\section*{Premises and notation}

I treat the reaction
\begin{equation}
\mathrm{ML_2(g)+H_2(g)\rightleftharpoons M(s)+2\,HL(g)}
\end{equation}
in a closed vessel of fixed volume $V$ at a uniform temperature $T$. Here M is the metal, L the amidinate ligand and HL the free amidine. My premises are these: the gases are ideal, the metal is a pure solid whose chemical potential does not depend on pressure, its volume is neglected against $V$, and no other reaction takes place.

The vessel starts with $n_0$ moles of precursor at partial pressure $P_0$ and with hydrogen at partial pressure $p_{\mathrm{H_2}}=sP_0$, where $s>1$. Both pressures refer to the temperature $T$. Until Problem 5 there is no amidine at the start. The yield $x$ is the amount of deposited metal divided by $n_0$. The standard pressure is $p^\circ$, and the equilibrium constant is
\begin{equation}
K=\exp\!\left(-\frac{\Delta_r G^\circ}{RT}\right),
\end{equation}
with $\Delta_r G^\circ$ taken per mole of reaction as written above.

\section*{Problem 1: the equilibrium condition}

Find the condition on $x$ by minimising the Helmholtz energy, and show that it has one solution between 0 and 1.

\textbf{Solution.} I write each gas amount as $n_i=n_0y_i$. At fixed $V$ and $T$ its pressure is then $p_i=y_iP_0$, and the stoichiometry gives
\begin{equation}
y_{\mathrm{ML_2}}=1-x,\qquad y_{\mathrm{H_2}}=s-x,\qquad y_{\mathrm{HL}}=2x .
\end{equation}
The sum of the three is $1+s$, whatever $x$ is. The total pressure therefore stays constant while metal deposits.

An ideal gas has $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ and contributes $n_i(\mu_i-RT)$ to the Helmholtz energy $A$. The solid contributes $n_0x\,\mu_{\mathrm M}^\circ$. Because $\sum_i y_i$ is constant, the terms in $\ln(P_0/p^\circ)$ add up to a constant, and $p^\circ$ drops out of the problem. Up to constants, $A/(n_0RT)$ equals
\begin{equation}
\begin{split}
\phi(x)={}&-x\ln K+2x(\ln 2x-1)\\
&+(1-x)[\ln(1-x)-1]\\
&+(s-x)[\ln(s-x)-1].
\end{split}
\end{equation}
Since the derivative of $y(\ln y-1)$ is $\ln y$, I get
\begin{equation}
\phi'(x)=\ln\frac{4x^2}{K(1-x)(s-x)} .
\end{equation}
The second derivative is
\begin{equation}
\phi''(x)=\frac{2}{x}+\frac{1}{1-x}+\frac{1}{s-x}>0 .
\end{equation}
The slope $\phi'$ runs from $-\infty$ at $x\to0$ to $+\infty$ at $x\to1$ and rises all the way. It has one zero, and that zero is the minimum of $A$:
\begin{equation}
\frac{4x^2}{(1-x)(s-x)}=K .
\end{equation}
This is the law of mass action, $K=p_{\mathrm{HL}}^2/(p_{\mathrm{ML_2}}p_{\mathrm{H_2}})$, with the solid at unit activity.

\section*{Problem 2: the yield in excess hydrogen}

Let hydrogen be in such excess that its pressure may be taken as constant. Solve for $x$ and find the limits of weak and strong reduction.

\textbf{Solution.} I replace $s-x$ by $s$ and collect the known quantities in one number,
\begin{equation}
k=Ks=\frac{K\,p_{\mathrm{H_2}}}{P_0}.
\end{equation}
The equilibrium condition becomes
\begin{equation}
\frac{4x^2}{1-x}=k,\qquad\text{or}\qquad 4x^2+kx-k=0 .
\end{equation}
The product of the two roots is $-k/4$, so one root is negative. The positive one is
\begin{equation}
x=\frac{\sqrt{k^2+16k}-k}{8}=\frac{2k}{k+\sqrt{k^2+16k}} .
\end{equation}
The second form follows on multiplying numerator and denominator by $\sqrt{k^2+16k}+k$. It avoids the difference of two nearly equal numbers at large $k$, and it shows at once that $0<x<1$.

For the limits I go back to $4x^2=k(1-x)$. Since $0<x<1$, this gives two bounds:
\begin{equation}
x<\frac{\sqrt{k}}{2},\qquad 1-x<\frac{4}{k}.
\end{equation}
The first becomes an equality to leading order as $k\to0$, because then $1-x\to1$. The second does so as $k\to\infty$, because then $x^2\to1$. At small $k$ the yield thus grows as the square root of the hydrogen pressure. At large $k$ the unreacted fraction falls as the inverse of that pressure.

\section*{Problem 3: how much hydrogen is an excess}

Keep the consumption of hydrogen and find how far it lowers the yield.

\textbf{Solution.} With $K=k/s$, the condition of Problem 1 reads
\begin{equation}
\frac{4x_s^2}{1-x_s}=k\left(1-\frac{x_s}{s}\right),
\end{equation}
where $x_s$ is the yield with consumption included. The left side increases with $x_s$. The bracket on the right lies between $1-1/s$ and 1. If $x(k)$ denotes the formula of Problem 2, it follows that
\begin{equation}
x\big(k(1-1/s)\big)<x_s<x(k).
\end{equation}

The yield $x_s$ also has a closed form. Multiplying out gives
\begin{equation}
(4-K)x_s^2+K(1+s)x_s-Ks=0 .
\end{equation}
The left side is $-Ks<0$ at $x_s=0$ and $4>0$ at $x_s=1$. The root between them is
\begin{equation}
x_s=\frac{2Ks}{K(s+1)+\sqrt{K^2(s-1)^2+16Ks}} .
\end{equation}
For $K<4$ the other root is negative, and for $K>4$ it is the larger of two positive roots. At $K=4$ the equation is linear and the formula gives its solution.

For the first correction I differentiate $4x^2=k(1-x)(1-ux)$ with respect to $u=1/s$ at fixed $k$ and then set $u=0$:
\begin{equation}
(8x+k)\frac{dx}{du}=-kx(1-x).
\end{equation}
Inserting $k=4x^2/(1-x)$ gives, to first order in $1/s$,
\begin{equation}
x(k)-x_s\simeq\frac{1}{s}\,\frac{x^2(1-x)}{2-x}.
\end{equation}

\section*{Problem 4: hydrogen demand and sensitivity}

Which hydrogen pressure gives a chosen yield, and how does the yield respond to temperature in a vessel with a fixed filling?

\textbf{Solution.} I read the excess condition backwards and obtain
\begin{equation}
p_{\mathrm{H_2}}=\frac{P_0}{K}\,\frac{4x^2}{1-x}.
\end{equation}
Half of the metal is deposited at $k=2$, that is, at $p_{\mathrm{H_2}}=2P_0/K$. As a check on the root, the substitution $k=4x^2/(1-x)$ turns the square root into
\begin{equation}
\sqrt{k^2+16k}=\frac{4x(2-x)}{1-x},
\end{equation}
and the formula of Problem 2 then returns $x$.

Taking logarithms, $\ln k=\ln4+2\ln x-\ln(1-x)$, and differentiating, I find
\begin{equation}
\frac{d\ln x}{d\ln k}=\frac{1-x}{2-x}.
\end{equation}
This exponent falls from 1/2 at low yield to 0 at full yield.

In a closed vessel with fixed amounts, $P_0$ and $p_{\mathrm{H_2}}$ are both proportional to $T$. Their ratio $s$ does not change, and $k$ depends on temperature through $K$ alone. The van 't Hoff equation then gives
\begin{equation}
\frac{dx}{dT}=\frac{x(1-x)}{2-x}\,\frac{\Delta_rH^\circ}{RT^2}.
\end{equation}
The yield rises with temperature if the reduction is endothermic.

\section*{Problem 5: amidine in the starting gas}

Let the gas contain amidine at pressure $bP_0$ from the start, again with hydrogen in excess. Find the yield and the limit between deposition and etching.

\textbf{Solution.} The amidine pressure is now $(b+2x)P_0$, so the condition becomes
\begin{equation}
(b+2x)^2=k(1-x).
\end{equation}
I allow $x<0$, which means that metal is removed from a film already in the vessel. The film must hold at least $|x|n_0$ moles of metal. The amidine pressure cannot be negative, hence $x\ge-b/2$.

In standard form the equation is
\begin{equation}
4x^2+(k+4b)x+b^2-k=0 .
\end{equation}
At $x=-b/2$ its left side equals $-k(1+b/2)<0$, so this point lies between the two roots and the larger root is the physical one:
\begin{equation}
x=\frac{\sqrt{k^2+8bk+16k}-k-4b}{8}.
\end{equation}
For $b=0$ this is the result of Problem 2. The larger root is positive if $b^2<k$, zero if $b^2=k$ and negative if $b^2>k$. In pressures, the gas deposits metal as long as the initial amidine pressure is below
\begin{equation}
p_{\mathrm{HL}}^{*}=P_0\sqrt{k}=\sqrt{K\,p_{\mathrm{H_2}}P_0}.
\end{equation}
Above this limit the gas etches the film.

\section*{Problem 6: nickel bis-amidinate at 500 K}

A closed vessel at 500 K is filled with nickel bis-amidinate vapour at 10 Pa and hydrogen at 1000 Pa. Find the deposited fraction, test the assumption of excess hydrogen, and find the hydrogen pressure for a yield of 90 per cent.

\textbf{Solution.} I use a model nickel bis-amidinate with an assumed standard reaction enthalpy of 20 kJ/mol and an assumed standard reaction entropy of 10 J/(mol K). All yields and pressures below are results of this model. The reaction Gibbs energy and the equilibrium constant follow from
\begin{equation}
\Delta_rG^\circ=\Delta_rH^\circ-T\Delta_rS^\circ,\qquad
K=\exp\!\left(\frac{\Delta_rS^\circ}{R}-\frac{\Delta_rH^\circ}{RT}\right).
\end{equation}
They are 15 kJ/mol and $K=$ 0.0271. The hydrogen ratio is $s=$ 100, and therefore $k=$ 2.71.

The formula of Problem 2 gives
\begin{equation}
x=\frac{\sqrt{k^2+16k}-k}{8},
\end{equation}
which is $x=$ 0.551, so 55.1 per cent of the nickel is deposited. The gas keeps 4.49 Pa of precursor and gains 11.0 Pa of amidine. With a nickel atomic mass $m_{\mathrm{Ni}}$ of 58.693 amu, the deposited mass per vessel volume is
\begin{equation}
\frac{m}{V}=\frac{xP_0m_{\mathrm{Ni}}}{k_{\mathrm B}T},
\end{equation}
or 77.8 mg of nickel per cubic metre.

\textbf{Hydrogen consumption.} The closed form of Problem 3 gives $x_s=$ 0.5504, against 0.5513 for constant hydrogen pressure. The difference is 0.094 percentage points. It is less than one hundredth of the yield, so the excess formula serves for this filling at that tolerance.

\textbf{Hydrogen demand.} For a yield of 90 per cent I need $k=$ 32.4, which by Problem 4 means a hydrogen pressure of 1.20 × 10⁴ Pa at the same precursor pressure.

\textbf{Temperature and enthalpy.} At fixed filling the yield changes by 0.164 percentage points per kelvin at 500 K. To see how the assumed enthalpy enters, I shift it by 5 kJ/mol either way. Lowering it raises the yield to 75.0 per cent, and raising it reduces the yield to 36.1 per cent.

\textbf{Amidine in the gas.} If the filling also contains 10 Pa of amidine, Problem 5 gives a yield of 22.5 per cent. Deposition stops at an initial amidine pressure of 16.5 Pa. Above that pressure the same gas removes nickel from a film instead of adding to it.

With amidine in the filling, the yield starts out negative at low hydrogen pressure and crosses zero at 369 Pa of hydrogen for 10 Pa of amidine, and at 1480 Pa for 20 Pa. The curves show the excess-hydrogen yield of the model precursor with and without initial amidine, at 500 K and a precursor pressure $P_0$ of 10 Pa. The amidine lowers the yield over the whole range, but the curves draw together at high hydrogen pressure.

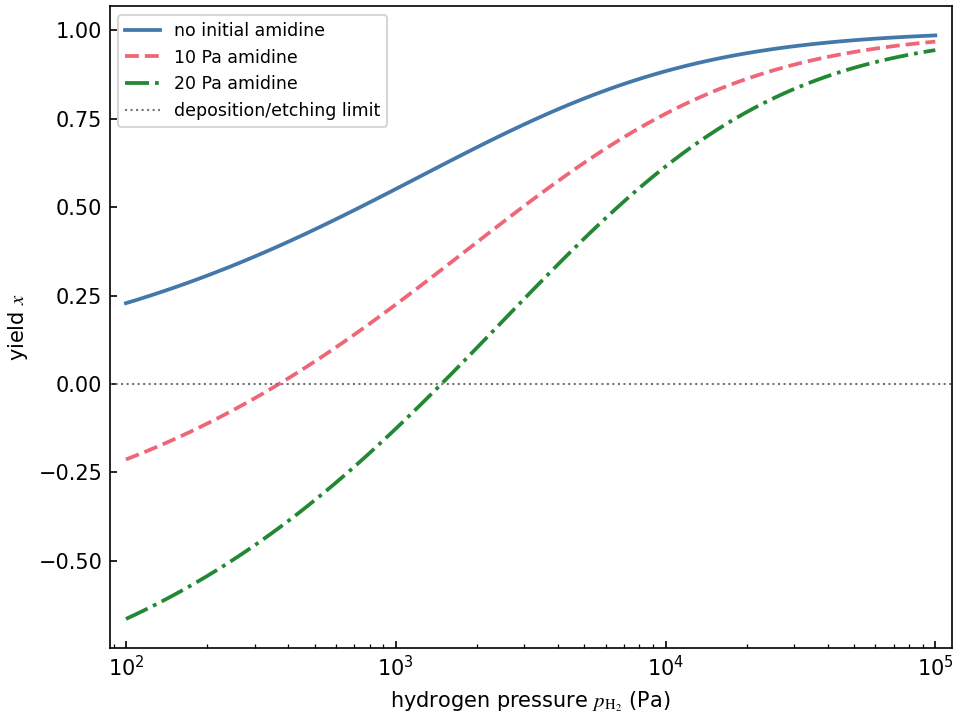

